# Diffraction probability of a bent Si 111 Laue monochromator

## Problem

A Laue plate of thickness $T$ = 2 mm, bent cylindrically to radius $R$ = 5 m, diffracts photons of energy $E$ = 60 keV. The reflecting planes make an angle $\chi$ = 10° with the plate normal.

I represent Si 111 by a lossless model crystal with three assumed parameters:

- plane spacing $d$ = 0.314 nm;
- strain ratio $\nu=-\varepsilon_{zz}/\varepsilon_{xx}$ = 0.25;
- Pendellösung length $\Lambda$ = 0.15 mm, the depth period of the intensity in the unbent crystal at Bragg incidence, for this geometry and one polarization.

With $x$ along the plate and depth $z$ measured from the mid-plane, I take the displacement

$$u_x=-\frac{xz}{R},\qquad u_z=\frac{x^2+\nu z^2}{2R}.$$

The incident wavefront is curved so that the Bragg condition holds on the mid-plane at every $x$. I want the diffraction probability for a full crossing of the Bragg zone, its value for this plate, and the radius giving a full-crossing probability of 0.95.

## Solution

**Mismatch rate.** The reciprocal vector is $\mathbf G=G(\cos\chi,\sin\chi)$ with $G=2\pi/d$, and $\sin\theta=\pi\hbar c/(Ed)$. The incident and diffracted directions are $(-\sin(\chi\pm\theta),\cos(\chi\pm\theta))$, with direction cosines $\gamma_{0,h}=\cos(\chi\pm\theta)$. In oblique coordinates $s_0,s_h$ along them, $z=\gamma_0s_0+\gamma_hs_h$. I use the two-beam Takagi equations with real coupling $K$ and $\varphi=\mathbf G\cdot\mathbf u$:

$$\partial_{s_0}D_0=iKe^{i\varphi}D_h,\qquad \partial_{s_h}D_h=iKe^{-i\varphi}D_0.$$

Since $\varphi$ is quadratic, I can write $\varphi=Bz^2/2+f(s_0)+g(s_h)$. Matching the mixed derivative gives

$$B=\frac{\partial_{s_0}\partial_{s_h}\varphi}{\gamma_0\gamma_h}=\frac{G\sin\chi}{R}\left(1+\nu+\frac1{\gamma_0\gamma_h}\right).$$

Substituting $D_0=a(z)e^{ig}/\sqrt{\gamma_0}$ and $D_h=b(z)e^{-if}/\sqrt{\gamma_h}$, where $e^{ig}$ is the incident curvature, leaves

$$a'=i\kappa e^{iBz^2/2}b,\qquad b'=i\kappa e^{-iBz^2/2}a,$$

with $\kappa=K/\sqrt{\gamma_0\gamma_h}$. The flux $|a|^2+|b|^2$ is conserved. For $B=0$ the diffracted fraction is $\sin^2\kappa T$, so $\kappa=\pi/\Lambda$. The phase mismatch per unit depth is $Bz$, and I call $|Bz|\le2\kappa$ the Bragg zone.

**Finite plate.** The pair $(a^*,-b^*)$ solves the equations with $B$ reversed, so I take $B>0$ and set $\delta=\kappa^2/|B|$. Eliminating $b$ gives

$$a''-iBza'+\kappa^2a=0,$$

which is Kummer's equation in $w=iBz^2/2$. The solution $(a,b)=(A,C)$ that equals $(1,0)$ at $z=0$ has $A=M(i\delta/2,1/2,w)$, with $M$ the confluent hypergeometric function. $A$ is even in $z$ and $C$ is odd. A second solution is $(-C^*,A^*)$, so the propagator from the mid-plane is

$$U(z)=\begin{pmatrix}A&-C^*\\C&A^*\end{pmatrix},\qquad \det U=1.$$

The transmitted amplitude is $[U(T/2)U(-T/2)^{-1}]_{11}=|A|^2-|C|^2=2|A|^2-1$, and the diffraction probability is

$$P_T=1-\left(2\left|M\!\left(\tfrac{i\delta}{2},\tfrac12,\tfrac{iBT^2}{8}\right)\right|^2-1\right)^2.$$

**Full crossing.** I let $T\to\infty$ at fixed $B$ and $\kappa$. Kummer's asymptotic expansion gives

$$A=\frac{\sqrt\pi\,(-w)^{-i\delta/2}}{\Gamma(1/2-i\delta/2)}+O(|w|^{-1/2}),\qquad \arg(-w)=-\frac\pi2.$$

With $|\Gamma(1/2-i\delta/2)|^2=\pi/\cosh(\pi\delta/2)$, I find $|A|^2\to e^{-\pi\delta/2}\cosh(\pi\delta/2)=(1+e^{-\pi\delta})/2$. The transmitted amplitude tends to $e^{-\pi\delta}$, which yields the Landau–Zener limit

$$\boxed{P_\infty=1-e^{-2\pi\delta}=1-\exp\left(-\frac{2\pi^3}{\Lambda^2|B|}\right)}.$$

**Numbers for the model crystal.**

- Geometry: $\theta$ = 1.89°, $\gamma_0\gamma_h$ = 0.969 and $G$ = 20.0 nm⁻¹.
- Rates: $B$ = 1590 rad mm⁻² and $\kappa$ = 20.9 mm⁻¹.
- The Bragg zone is $4\kappa/B$ = 0.0528 mm thick, so it lies inside the 2 mm plate.
- The exponent is $2\pi\delta$ = 1.74, giving $P_\infty$ = **0.824**.
- For this plate $BT^2/8$ = 793 rad, giving $P_T$ = **0.832**.

Because $B\propto1/R$, the exponent is proportional to $R$. The target $P_*$ = 0.95 therefore requires

$$R_*=\frac{R}{2\pi\delta}\ln\frac1{1-P_*},$$

that is, $R_*$ = **8.62 m**.

The diffraction probability rises over a thickness comparable to the Bragg zone and then oscillates about the full-crossing limit with slowly decreasing amplitude. The curves show $P_T$ against $T$ at fixed $E$ = 60 keV, $\chi$ = 10° and $\Lambda$ = 0.15 mm, for $R$ = 5 m and for $R_*$ = 8.62 m, where the limits are 0.824 and 0.95. What remains of this oscillation at $T$ = 2 mm, beyond the plotted range, accounts for the small difference between $P_T$ and $P_\infty$ found above.

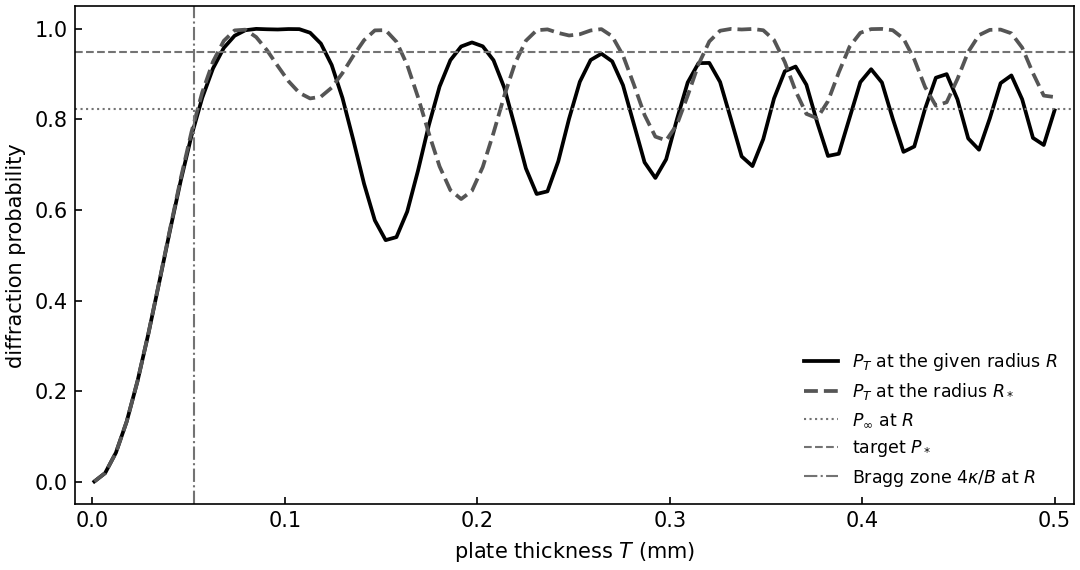

